# Appendix. Shot-noise spectrum of asperity shear forces

## A.1 Premises and conventions

The shear force $F(t)$ on a polished specimen is taken to be the sum of the forces that individual pad asperities exert along the sliding direction. Three premises define the model, and the results of Sections A.2 to A.5 hold under them.

**Premise 1: independent arrivals.** The times $t_k$ at which contacts begin form a stationary Poisson process of rate $r$. The numbers of arrivals in disjoint intervals are then independent, and the number $M$ in an interval of length $\Theta$ has the probability

$$
p_M=e^{-\lambda}\frac{\lambda^M}{M!},\qquad \lambda=r\Theta . \tag{1}
$$

For given $M$, the arrival times are independent and uniformly distributed over the interval.

**Premise 2: equal rectangular pulses.** Each contact exerts a constant force $f_0>0$ for a duration $T$. A contact that begins at time zero contributes

$$
h(t)=\begin{cases}f_0, & 0\le t<T,\\ 0, & \text{otherwise.}\end{cases} \tag{2}
$$

**Premise 3: linear addition.** Pulses may overlap, and no pulse is altered by the presence of others:

$$
F(t)=\sum_k h(t-t_k). \tag{3}
$$

Angle brackets denote the average over the random arrival times. The fluctuation is $\delta F=F-\langle F\rangle$, its autocovariance is $C(\tau)=\langle\delta F(t)\,\delta F(t+\tau)\rangle$, and its variance is $\sigma^2=C(0)$. The symbol $f$ denotes frequency in cycles per unit time, whereas $f_0$ is a force.

For a stationary process with integrable autocovariance, the Wiener–Khinchin theorem gives the spectral density as the Fourier transform of $C$. We use the one-sided density of the fluctuation, in which negative frequencies are folded onto positive ones:

$$
S(f)=2\int_{-\infty}^{\infty}C(\tau)\,e^{-2\pi i f\tau}\,d\tau,\qquad f\ge 0. \tag{4}
$$

Its unit is N²/Hz and its normalisation is $\int_0^\infty S\,df=\sigma^2$. Because the mean has been subtracted, $S$ contains no delta function at zero frequency.

## A.2 Mean and autocovariance

Two moments of the distribution (1) are needed. Cancelling the leading factors of $M!$ and summing the remaining exponential series gives

$$
\langle M\rangle=\lambda e^{-\lambda}\sum_{M\ge1}\frac{\lambda^{M-1}}{(M-1)!}=\lambda,
\qquad
\langle M(M-1)\rangle=\lambda^2e^{-\lambda}\sum_{M\ge2}\frac{\lambda^{M-2}}{(M-2)!}=\lambda^2 . \tag{5}
$$

Choose a window of length $\Theta$ that contains every arrival time able to contribute to the force at $t$ or at $t+\tau$. An arrival placed uniformly in this window contributes on average $\Theta^{-1}\int h(u)\,du$ to $F(t)$, where the integral covers the whole pulse. Multiplying by $M$ and averaging over $M$ gives

$$
\langle F\rangle=\frac{\langle M\rangle}{\Theta}\int h(u)\,du=r f_0T . \tag{6}
$$

The product $F(t)F(t+\tau)$ is a double sum over arrivals $j$ and $k$. In its $M$ terms with $j=k$, both factors depend on the same arrival time and are averaged together. In its $M(M-1)$ terms with $j\ne k$, the two times are independent, so the average factorises. Hence

$$
\langle F(t)F(t+\tau)\rangle=\frac{\langle M\rangle}{\Theta}\int h(u)\,h(u+\tau)\,du+\frac{\langle M(M-1)\rangle}{\Theta^2}\left[\int h(u)\,du\right]^2 . \tag{7}
$$

By (5), the two prefactors are $r$ and $r^2$, and the arbitrary window length drops out. The second term equals $\langle F\rangle^2$ by (6). Subtracting it leaves Campbell's theorem for the covariance:

$$
C(\tau)=r\int h(u)\,h(u+\tau)\,du . \tag{8}
$$

Two rectangles of length $T$ displaced by $\tau$ overlap over a length $T-|\tau|$ when $|\tau|<T$, and their product there is $f_0^2$. The autocovariance is therefore triangular:

$$
C(\tau)=\begin{cases}r f_0^2\,(T-|\tau|), & |\tau|<T,\\ 0, & |\tau|\ge T.\end{cases} \tag{9}
$$

Neither (6) nor (9) depends on $t$, and $C$ is integrable, so the conditions for (4) are met.

## A.3 Relative fluctuation

The contacts active at time $t$ are those that began in the interval $(t-T,\,t]$. By (1), their number $N(t)$ is Poisson distributed with mean

$$
n=rT .
$$

Equation (6) and equation (9) at $\tau=0$ become $\langle F\rangle=nf_0$ and $\sigma^2=nf_0^2$. The root-mean-square (rms) fluctuation relative to the mean is thus

$$
\boxed{\;\frac{\sigma}{\langle F\rangle}=\frac{f_0\sqrt n}{nf_0}=\frac{1}{\sqrt n}\;} \tag{10}
$$

Direct counting gives the same result. Premise 2 and Premise 3 imply $F=f_0N$, and (5) gives the variance of $N$ as $\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2=n$. Neither route assumes that $n$ is large, so (10) holds for every $n>0$.

## A.4 Spectral density

Since $C$ is even, the sine part of (4) vanishes and the cosine part is twice the integral over positive $\tau$. With $\omega=2\pi f$,

$$
S(f)=4rf_0^2\int_0^T(T-\tau)\cos\omega\tau\,d\tau . \tag{11}
$$

Integrate by parts. The boundary term $(T-\tau)\sin(\omega\tau)/\omega$ is zero at both limits, which leaves

$$
\int_0^T(T-\tau)\cos\omega\tau\,d\tau=\frac1\omega\int_0^T\sin\omega\tau\,d\tau=\frac{1-\cos\omega T}{\omega^2}=\frac{\sin^2(\pi fT)}{2\pi^2f^2}.
$$

The last step uses $1-\cos\omega T=2\sin^2(\omega T/2)$. Substitution into (11) gives the shot-noise spectrum

$$
\boxed{\;S(f)=2rf_0^2T^2\left[\frac{\sin(\pi fT)}{\pi fT}\right]^2\;} \tag{12}
$$

The Fourier transform of a single pulse is

$$
\hat h(f)=\int_0^T f_0\,e^{-2\pi i ft}\,dt=f_0T\,e^{-i\pi fT}\,\frac{\sin(\pi fT)}{\pi fT},
$$

so (12) can be written $S=2r|\hat h|^2$, which is Carson's theorem. The shape of the spectrum is that of one pulse, and the arrival rate scales its height. Three properties follow.

- **Plateau.** As $f\to0$ the bracket in (12) tends to one, and $S(0)=2rf_0^2T^2=2f_0T\langle F\rangle$. This is twice the impulse of one contact times the mean force.
- **Half-power frequency.** On $0<x<\pi$ the function $\sin^2x/x^2$ falls from one to zero and passes through $1/2$ at $x$ = 1.392. The density therefore reaches $S(0)/2$ at a frequency $f_{1/2}$ for which $f_{1/2}T$ = 0.443.
- **Zeros and envelope.** The density vanishes at $f=m/T$ for $m=1,2,\dots$, where a pulse spans a whole number of periods. Since $\sin^2(\pi fT)\le1$, the lobes between these zeros lie under the envelope $2rf_0^2/(\pi f)^2$.

## A.5 Finite bandwidth and finite averaging time

Let $\Phi(B)$ be the fraction of the variance carried by frequencies below $B$. Put $x=\pi fT$ and $X=\pi BT$, and divide the integral of (12) by $\sigma^2=rf_0^2T$:

$$
\Phi(B)=\frac1{\sigma^2}\int_0^BS(f)\,df=\frac2\pi\int_0^X\frac{\sin^2x}{x^2}\,dx .
$$

Integration by parts, with $d(\sin^2x)/dx=\sin2x$, gives

$$
\Phi(B)=\frac2\pi\left[\operatorname{Si}(2X)-\frac{\sin^2X}{X}\right],\qquad \operatorname{Si}(z)=\int_0^z\frac{\sin u}{u}\,du . \tag{13}
$$

As $B\to\infty$, the sine integral tends to $\pi/2$ and the second term to zero. Thus $\Phi\to1$: the area under (12) equals the variance in (10). The band below the first zero, $B=1/T$, holds the fraction $(2/\pi)\operatorname{Si}(2\pi)$, or 90.3 %.

An ideal low-pass filter, with unit gain below $B$ and zero gain above, transmits the mean unchanged and the fraction $\Phi$ of the variance. The rms fluctuation $\sigma_B$ of its output obeys

$$
\frac{\sigma_B}{\langle F\rangle}=\sqrt{\frac{\Phi(B)}{n}} . \tag{14}
$$

Applying (10) to the filtered signal would give an apparent contact number $n/\Phi$. This exceeds $n$, because (12) has positive area above any finite $B$.

Next let $\bar F$ be the time average of the unfiltered force over a record of length $t_a\ge T$. Its variance is $t_a^{-2}$ times the double integral of $C(t-t')$ over the record. Pairs of times with separation $|\tau|$ have the weight $t_a-|\tau|$, so

$$
\operatorname{Var}\bar F=\frac{2rf_0^2}{t_a^2}\int_0^T(t_a-\tau)(T-\tau)\,d\tau=\sigma^2\,\frac{T}{t_a}\left(1-\frac{T}{3t_a}\right). \tag{15}
$$

This tends to zero as $t_a\to\infty$. The time average of a single record therefore converges in mean square to the ensemble mean (6).

## A.6 Illustration: a tungsten coupon on a benchtop polisher

Consider a square tungsten coupon of side $L$ = 10 mm, with the pad passing beneath it at $V$ = 0.5 m/s parallel to one edge. The pad is modelled as an unbounded surface in uniform straight motion. Its asperities have equal heights, and their summits form a planar Poisson distribution with an assumed density $\eta$ = 20 mm⁻².

The coupon is held at a fixed height. Each asperity is assumed to deform independently, to take up its full force on crossing the leading edge, and to lose it on crossing the trailing edge. These assumptions supply Premise 2 and Premise 3. The summits that enter during a time $\Delta t$ occupy a pad area $LV\Delta t$, and disjoint time intervals correspond to disjoint areas, which supplies Premise 1. Hence

$$
r=\eta LV,\qquad T=\frac LV,\qquad n=\eta L^2 . \tag{16}
$$

To fix $f_0$, treat each summit as an elastic sphere of radius $R$ compressed by $\delta$. We assume Hertz's law for a contact radius $a=\sqrt{R\delta}$ small compared with $R$, and Coulomb friction that leaves the normal load $P$ unchanged:

$$
P=\frac43E^*\sqrt{R\delta^3},\qquad f_0=\mu P,\qquad \frac1{E^*}=\frac{1-\nu_p^2}{E_p}+\frac1{E'_{\mathrm W}} . \tag{17}
$$

The assumed parameters are $R$ = 50 µm, $\delta$ = 1 µm, a friction coefficient $\mu$ = 0.4, and a pad Young's modulus $E_p$ = 100 MPa with Poisson ratio $\nu_p$ = 0.3. They give $a/R$ = 0.14.

The plane-strain modulus $E'_{\mathrm W}$ of tungsten is obtained from the compiled room-temperature constants listed by Blaschke: $C_{11}$ = 522.39 GPa, $C_{12}$ = 204.37 GPa and $C_{44}$ = 160.58 GPa. The coupon is treated as isotropic, with the Voigt-averaged bulk and shear moduli $\kappa$ and $G$:

$$
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad E'_{\mathrm W}=\frac{4G(3\kappa+G)}{3\kappa+4G}.
$$

This gives $E'_{\mathrm W}$ = 444 GPa and $E^*$ = 110 MPa. Tungsten contributes 0.025 % of the contact compliance $1/E^*$, so the assumed pad sets the force scale. The load per asperity is 1.04 mN, and the mean nominal pressure $\eta P$ is 20.7 kPa. The following results are those of this model contact.

| Quantity | Expression | Value |
|---|---|---|
| Pulse force | $f_0=\mu P$ | 0.414 mN |
| Pulse duration | $T=L/V$ | 20 ms |
| Arrival rate | $r=\eta LV$ | 1.00 × 10⁵ s⁻¹ |
| Mean contact number | $n=rT$ | 2000 |
| Mean shear force | $nf_0$ | 0.829 N |
| Rms fluctuation | $f_0\sqrt n$ | 18.5 mN |
| Relative fluctuation | $1/\sqrt n$ | 2.24 % |
| Plateau density | $2rf_0^2T^2$ | 1.37 × 10⁻⁵ N²/Hz |
| Half-power frequency | $f_{1/2}$ | 22.1 Hz |
| First spectral zero | $1/T$ | 50 Hz |

By (13), an ideal force channel with bandwidth $B$ = 10 Hz passes 38.3 % of the variance. By (14), it shows a relative fluctuation of 1.38 %, corresponding to an apparent contact number of 5220. By (15), an average of the unfiltered force over 1 s has an rms error of 0.315 % of the mean.

Finally, inserting (16) into (10) and (12) gives

$$
\frac{\sigma}{\langle F\rangle}=\frac1{L\sqrt\eta},\qquad S(0)=\frac{2\eta L^3f_0^2}{V},
$$

with spectral zeros at $f=mV/L$. At fixed $f_0$ and $\eta$, doubling the side of the coupon halves the relative fluctuation. Doubling the pad speed halves the plateau and doubles the frequency of every zero, leaving the variance unchanged.

Inserting (16) into (12) gives the spectra plotted for $V$ = 0.5 m/s and for twice that speed, with $L$ = 10 mm, $\eta$ = 20 mm⁻² and $f_0$ = 0.414 mN held fixed. At the lower speed the density falls to half its plateau at 22.1 Hz and first vanishes at 50 Hz, beyond which only weak lobes remain. At the higher speed the spectrum is half as high and twice as wide, so its total area $\sigma^2$ is the same.

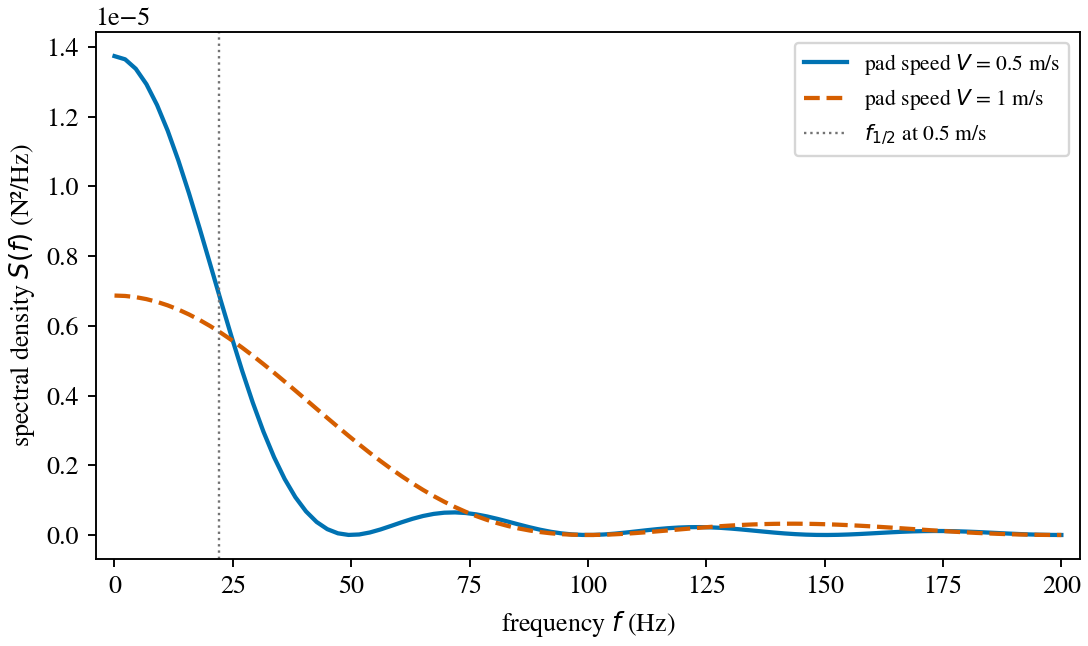

